# Signed focus and dose from twin features

## Model and conventions

The critical dimension (CD) of a printed feature is its width, written $W$. The dose error $e$ is the fractional departure from the nominal dose, so the delivered dose is $1+e$ times the nominal one. The focus error $f$ is the position of the resist plane along the optical axis, measured from a reference plane and counted positive in the direction in which the light travels. In Problems 1 to 6 a feature with best focus at $f_0$ obeys

$$W=C+a\,e+b\,(f-f_0)^2. \tag{1}$$

Here $C$ is the width at nominal dose and best focus, $a$ is the dose sensitivity (a length), and $b$ is the focus curvature (an inverse length). The coefficients are known constants. Both $a$ and $b$ are nonzero and may have either sign.

Two features are *twins* if they share $C$, $a$ and $b$, receive the same dose and lie in the same resist plane, but have different best foci. We put the reference plane midway between these, so that feature 1 has $f_0=+d$ and feature 2 has $f_0=-d$, with $d>0$. A hat marks an estimate made from width readings, and angle brackets denote an average over the noise of the readings.

## Problem 1. Why the best foci must differ

Show that one width does not determine $f$ and $e$. Then show that further features with the same best focus leave the sign of $f-f_0$ undetermined, even if their coefficients differ.

**Solution.** For a given reading $W$ and any trial value of $f$, Eq. (1) is satisfied by

$$e=\frac{W-C-b\,(f-f_0)^2}{a}.$$

One reading therefore confines the exposure to a parabola in the $(f,e)$ plane without selecting a point on it.

The reflection $f\to 2f_0-f$ at fixed $e$ reverses $f-f_0$ and leaves Eq. (1) unchanged, whatever the values of $C$, $a$ and $b$. Any number of features with a common $f_0$ thus print with the same widths on the two sides of that plane. To find the direction in which focus must be corrected from the widths of a single exposure in one resist plane, we need, under Eq. (1), at least two different best foci.

## Problem 2. Inverting the twin widths

The twins have the widths

$$W_1=C+a\,e+b\,(f-d)^2,\qquad W_2=C+a\,e+b\,(f+d)^2. \tag{2}$$

Find $f$ and $e$ from $W_1$ and $W_2$, and interpret the sign of the width difference.

**Solution.** Form the difference $D=W_2-W_1$ and the mean $M=(W_1+W_2)/2$. In the difference, $C$, $ae$ and the even terms of the two squares cancel. In the mean, the terms $\pm 2bdf$ cancel. Hence

$$D=4bd\,f,\qquad M=C+a\,e+b\,(f^2+d^2). \tag{3}$$

The difference is linear in $f$ and contains no dose term. It gives the focus, and the mean then gives the dose:

$$\boxed{\;\hat f=\frac{W_2-W_1}{4bd},\qquad \hat e=\frac{M-C-b\,(\hat f^{\,2}+d^2)}{a}\;} \tag{4}$$

Each pair of widths corresponds to one pair $(f,e)$, so both ambiguities of Problem 1 are removed. The derivation used no expansion in $f/d$, and Eq. (4) holds for $|f|>d$ as well, as far as Eq. (2) does.

For $b<0$ each feature is widest at its own best focus. The case $W_1>W_2$ then gives $\hat f>0$: the resist plane lies nearer to the best focus of the wider feature. For $b>0$ it lies nearer to that of the narrower one.

At the working point $f=e=0$ the twins have the common width

$$W_0=C+bd^2, \tag{5}$$

which we take as their target. Since $M-W_0=ae+bf^2$, reading the departure of the mean from its target as a pure dose error would misjudge the dose by $bf^2/a$. The focus estimate has to be inserted before the dose is evaluated.

## Problem 3. Uncertainty of the focus

The two readings carry additive errors $n_1$ and $n_2$. These are independent, with zero mean and the same standard deviation $u$. Find the standard deviation of $\hat f$ and the number of readings needed to meet a focus budget $\sigma_{\max}$. For Gaussian errors, find the probability that $\hat f$ has the wrong sign.

**Solution.** By Eq. (4) the focus estimate is in error by

$$\delta=\hat f-f=\frac{n_2-n_1}{4bd}.$$

Its mean is zero, so the estimate is unbiased. The variances of independent errors add, which gives $\langle(n_2-n_1)^2\rangle=2u^2$ and

$$\boxed{\;\sigma_f=\frac{\sqrt2\,u}{4|b|d}\;},\qquad \sigma_f^2=\frac{u^2}{8b^2d^2}. \tag{6}$$

This uncertainty is the same at every focus and dose. At fixed $u$ and $b$, doubling the separation of the best foci halves it.

Averaging $N$ independent readings of each twin replaces $u$ by $u/\sqrt N$. The standard deviation of the focus then stays within $\sigma_{\max}$ if

$$N\ge\frac{u^2}{8b^2d^2\sigma_{\max}^2}. \tag{7}$$

For Gaussian errors $\delta$ is Gaussian too. With $f\neq0$, the sign of the estimate is wrong when $\delta$ opposes $f$ and exceeds it in magnitude. The area of that tail of the distribution is

$$P=\frac{1}{\sqrt{2\pi}}\int_{|f|/\sigma_f}^{\infty}e^{-t^2/2}\,dt=\frac12\,\operatorname{erfc}\!\left(\frac{|f|}{\sqrt2\,\sigma_f}\right), \tag{8}$$

where the $e$ in the integrand is the base of the natural logarithm.

## Problem 4. Uncertainty of the dose

For the Gaussian errors of Problem 3, find the bias and the variance of $\hat e$ and its covariance with $\hat f$.

**Solution.** The mean width is in error by $m=(n_1+n_2)/2$, with variance $u^2/2$. The covariance of $m$ and $\delta$ is proportional to $\langle n_2^2\rangle-\langle n_1^2\rangle$, which vanishes. Being jointly Gaussian and uncorrelated, $m$ and $\delta$ are independent. Inserting $\hat f=f+\delta$ into Eq. (4) gives

$$\hat e-e=\frac{m-2bf\,\delta-b\,\delta^2}{a}. \tag{9}$$

The Gaussian moments are $\langle\delta^2\rangle=\sigma_f^2$, $\langle\delta^3\rangle=0$ and $\langle\delta^4\rangle=3\sigma_f^4$. Averaging Eq. (9), first by itself and then multiplied by $\delta$, yields

$$\langle\hat e\rangle-e=-\frac{b\,\sigma_f^2}{a},\qquad \operatorname{cov}(\hat f,\hat e)=-\frac{2bf\,\sigma_f^2}{a}. \tag{10}$$

The bias arises because the square of an unbiased focus estimate exceeds $f^2$ on average by $\sigma_f^2$.

The three terms in the numerator of Eq. (9) are mutually uncorrelated. Their variances are $u^2/2$, $4b^2f^2\sigma_f^2$ and $2b^2\sigma_f^4$. Adding them and using Eq. (6), we obtain

$$\sigma_e^2=\frac{u^2}{2a^2}\left[1+\frac{f^2}{d^2}+\frac{u^2}{16\,b^2d^4}\right]. \tag{11}$$

The first term is the noise of the mean width. The other two are focus noise carried into the dose by the subtraction of $b\hat f^{\,2}$. The dose is thus determined best at $f=0$, where the two estimates are also uncorrelated. At $|f|=d$ the second term equals the first.

## Problem 5. The width error left after correction

The errors $f$ and $e$ persist into the next exposure, and the tool subtracts $\hat f$ and $\hat e$ from them without adding an error of its own. What mean-square departure from $W_0$ does the reading noise leave in the widths given by Eq. (2)?

**Solution.** The corrected exposure has the focus error $-\delta$ and the dose error $e-\hat e$. In what follows the upper sign belongs to feature 1. From Eqs. (2) and (5), the departures from the target are

$$\rho_{1,2}=a\,(e-\hat e)+b\,(\delta\pm d)^2-bd^2 .$$

Substituting Eq. (9) gives

$$\rho_{1,2}=-m+2b\,(f\pm d)\,\delta+2b\,\delta^2 .$$

On squaring and averaging, the cross terms vanish, because $m$ is independent of $\delta$ and has zero mean, and because $\langle\delta^3\rangle=0$. What remains is $u^2/2+4b^2(f\pm d)^2\sigma_f^2+12b^2\sigma_f^4$, or

$$\langle\rho_{1,2}^2\rangle=\frac{u^2}{2}\left[1+\frac{(f\pm d)^2}{d^2}\right]+\frac{3u^4}{16\,b^2d^4}. \tag{12}$$

This is the share of the correction step in a mean-square linewidth budget. Independent width errors of zero mean add their variances to it.

For $f=0$ the part of $\rho_1$ that is linear in the noise is $-m+2bd\delta=-n_1$, and that of $\rho_2$ is $-n_2$. To this order, correcting an exposure that was already at the working point prints each reading error into the next exposure with its sign reversed.

## Problem 6. Imperfect twins

Let the coefficients of feature 2 exceed those of feature 1 by $\Delta C$, $\Delta a$ and $\Delta b$, and let $C$, $a$ and $b$ denote the averages over the pair. Find the error of $\hat f$ from Eq. (4) in the absence of noise.

**Solution.** Feature 2 has the curvature $b+\Delta b/2$ and feature 1 has $b-\Delta b/2$, and likewise for the other coefficients. The difference of the widths becomes

$$D=4bd\,f+\Delta C+\Delta a\,e+\Delta b\,(f^2+d^2),$$

so that

$$\hat f-f=\frac{\Delta C+\Delta a\,e+\Delta b\,(f^2+d^2)}{4bd}. \tag{13}$$

The combination $\Delta C+\Delta b\,d^2$ shifts the zero of the focus scale, and $\Delta b$ also makes the scale nonlinear. A difference $\Delta a$ lets dose enter the focus estimate, so the dose independence found in Problem 2 rests on equal dose sensitivities. These errors are the same in every reading and are not reduced by averaging.

An offset common to both widths cancels in $D$. It leaves $\hat f$ unchanged and shifts $\hat e$ by the offset divided by $a$.

## Problem 7. Twins from the phases of an EUV mask

Two gratings on an extreme-ultraviolet (EUV) mask have the same pitch $p$, measured at the wafer. Use the following scalar model.

- The illumination is coherent, of wavelength $\lambda$, and the zeroth order travels along the axis of aberration-free projection optics.
- The numerical aperture satisfies $\lambda/p<\mathrm{NA}<2\lambda/p$, so the orders $0$ and $\pm1$ form the image.
- The three-dimensional structure of the absorber is represented by a phase. For grating $j$, both first orders have the amplitude $r\exp(i\varphi_j)$ relative to the zeroth. The gratings share $r>0$ and the zeroth-order intensity, and $\varphi_1>\varphi_2$.
- The resist is a thin threshold detector. The width $W$ is that of the bright stripe, centred on $x=0$, in which the exposure exceeds the threshold. At nominal dose and best focus this width is $C<p/2$.

Show that the gratings are twins, and find $d$, $a$ and $b$.

**Solution.** Let $z$ be the distance beyond the geometrical image plane, and let each plane wave vary as $\exp(ik_z z)$. The axial wavenumber of the zeroth order exceeds that of the first orders by

$$\kappa=\frac{2\pi}{\lambda}\left(1-\sqrt{1-\frac{\lambda^2}{p^2}}\right). \tag{14}$$

With $\theta_j=\kappa z-\varphi_j$, the field relative to the zeroth order is $1+2r\cos(2\pi x/p)\exp(-i\theta_j)$. At the edge of the stripe $x=W/2$. Writing $q=\cos(\pi W/p)$ and taking the squared modulus of the field, we obtain the edge condition

$$(1+e)\left(1+4r^2q^2+4rq\cos\theta_j\right)=I_t, \tag{15}$$

where $I_t$ is the threshold in units of the zeroth-order exposure at nominal dose.

Equation (15) is even in $\theta_j$. The width of grating $j$ is therefore symmetric about the plane $z=\varphi_j/\kappa$, which is its best focus. The reference plane $z_c$ and the half separation are

$$z_c=\frac{\varphi_1+\varphi_2}{2\kappa},\qquad d=\frac{\varphi_1-\varphi_2}{2\kappa}. \tag{16}$$

With $f=z-z_c$ we have $\theta_1=\kappa(f-d)$ and $\theta_2=\kappa(f+d)$. A phase common to both gratings moves the reference plane, while their phase difference splits the best foci.

Put $q_0=\cos(\pi C/p)$ and $s_0=\sin(\pi C/p)$. At $e=\theta_j=0$, Eq. (15) fixes $I_t=(1+2rq_0)^2$. Expanding it to first order in $e$, $\theta_j^2$ and $q-q_0$ gives

$$(1+2rq_0)^2\,e+4r(1+2rq_0)(q-q_0)-2rq_0\,\theta_j^2=0 .$$

To the same order $q-q_0=-(\pi s_0/p)(W-C)$. Solving for $W$ reproduces Eq. (2), with

$$a=\frac{p\,(1+2rq_0)}{4\pi r s_0},\qquad b=-\frac{p\,\kappa^2q_0}{2\pi s_0\,(1+2rq_0)}. \tag{17}$$

Neither coefficient depends on $\varphi_j$, so the gratings are twins to the order kept. For $0<C<p/2$ we have $a>0$ and $b<0$. The magnitude of the focus signal per unit defocus is

$$4|b|d=\frac{p\,\kappa\,q_0\,(\varphi_1-\varphi_2)}{\pi s_0\,(1+2rq_0)}. \tag{18}$$

It tends to zero, and $\sigma_f$ diverges, as the phases become equal or as $C\to p/2$. A target of this kind needs both a phase difference and a stripe width different from half the pitch.

## Problem 8. Correcting an EUV exposure

The target of Problem 7 is exposed at a wavelength of 13.5 nm with a numerical aperture of 0.33. Its pitch is 60 nm and $C$ is 20 nm. Assume for the model an amplitude ratio $r$ of 0.5, phases $\varphi_1$ and $\varphi_2$ of 0.35 rad and −0.15 rad, and Gaussian noise with $u$ equal to 0.1 nm. The readings of the exercise are 20.30 nm for feature 1 and 19.60 nm for feature 2.

(a) Find the focus and dose errors. (b) Find the number of readings per twin that meets a focus budget of 1 nm, and tabulate the uncertainties. (c) Find the effect of an assumed mismatch $\Delta C$ of 0.1 nm. (d) Check the expansion of Problem 7 by inverting Eq. (15) directly.

**Solution.** (a) The ratios $\lambda/p$ and $2\lambda/p$ are 0.225 and 0.450. They enclose the numerical aperture, as the model requires. Equations (5), (14) and (16) to (18) give the following constants of the model target.

| Quantity | Value |
|---|---|
| $\kappa$ | 0.0119 nm$^{-1}$ |
| Reference plane $z_c$ | 8.38 nm |
| Half separation $d$ | 20.9 nm |
| Dose sensitivity $a$ | 16.5 nm |
| Focus curvature $b$ | −5.23 × 10⁻⁴ nm$^{-1}$ |
| Focus signal $4\lvert b\rvert d$ | 0.0439 nm per nm |
| Target width $W_0$ | 19.77 nm |

The readings have the difference $D=$ -0.70 nm and the mean $M=$ 19.95 nm. Equation (4) gives

$\hat f=$ 16.0 nm and $\hat e=$ 1.89 %.

Both are positive. The resist plane must be moved back against the direction of the light by $\hat f$, and the dose must be lowered by the fraction $\hat e$ of its nominal value. Leaving out the term $b\hat f^{\,2}$ would have given a dose error of 1.09 %.

(b) The right side of Eq. (7) is 10.4, so 11 readings per twin meet the budget. Equations (6), (11) and (12), evaluated with $f$ set equal to its estimate, give these uncertainties.

| Quantity | One reading per twin | 11 readings per twin |
|---|---|---|
| $\sigma_f$ (nm) | 3.22 | 0.972 |
| $\sigma_e$ (% of nominal dose) | 0.539 | 0.162 |
| $\sqrt{\langle\rho_1^2\rangle}$ (nm) | 0.144 | 0.0432 |
| $\sqrt{\langle\rho_2^2\rangle}$ (nm) | 0.0751 | 0.0220 |

With one reading per twin, the dose bias from Eq. (10) is 0.033 % of the nominal dose. By Eq. (8), a focus error of the size found here is given the wrong sign with probability 3.7 × 10⁻⁷. The uncorrected readings depart from $W_0$ by 0.53 nm and -0.17 nm. For each twin the root-mean-square residual after correction is smaller than the magnitude of that departure.

(c) By Eq. (13) the mismatch shifts the focus estimate by −2.28 nm, which exceeds the budget in magnitude however many readings are averaged. For this shift alone to stay within 1 nm, the uncalibrated part of $|\Delta C|$ must not exceed 0.044 nm.

(d) Each reading fixes $q_j=\cos(\pi W_j/p)$. Since both gratings share $e$ and $I_t$, the second factor of Eq. (15) is the same for both, and the dose drops out again:

$$rq_1^2+q_1\cos[\kappa(f-d)]=rq_2^2+q_2\cos[\kappa(f+d)]. \tag{19}$$

The root between $f=0$ and $f=2d$ lies at 15.6 nm, and Eq. (15) then gives a dose error of 1.94 %. The estimates of Eq. (4) differ from these values by 0.33 nm in focus and by 0.045 % of the nominal dose. For this model target and these readings, both differences are smaller than the corresponding standard deviations after 11 readings per twin.

The check of the expansion extends across focus when the parabolas of Eq. (2) are plotted with the widths from Eq. (15), both at the fixed dose error $\hat e=$ 1.89 %. The twins are widest at $f=\pm d$, with $d=$ 20.9 nm, and their widths cross at $f=0$, so the sign of $W_1-W_2$ gives the sign of $f$; the parabolas pass through their respective readings together at $\hat f=$ 16.0 nm. Each parabola follows the full result closely near its own best focus and overestimates the width farther from it.

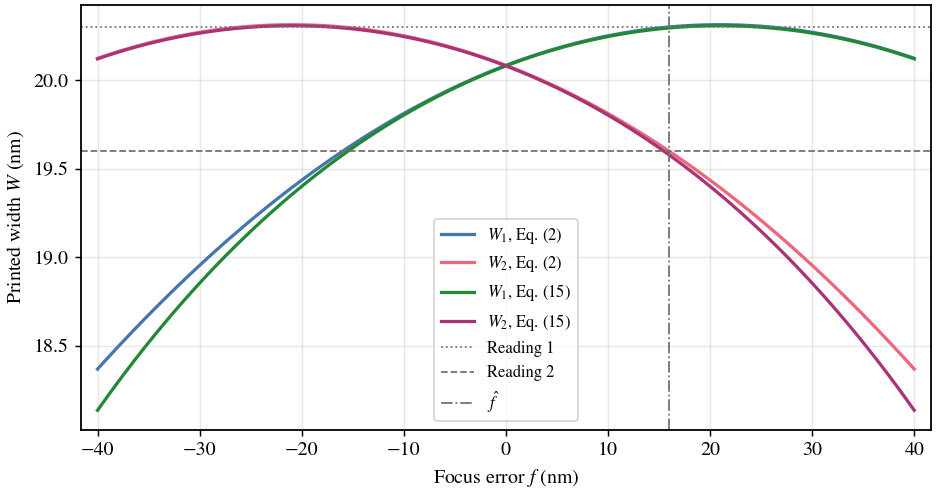

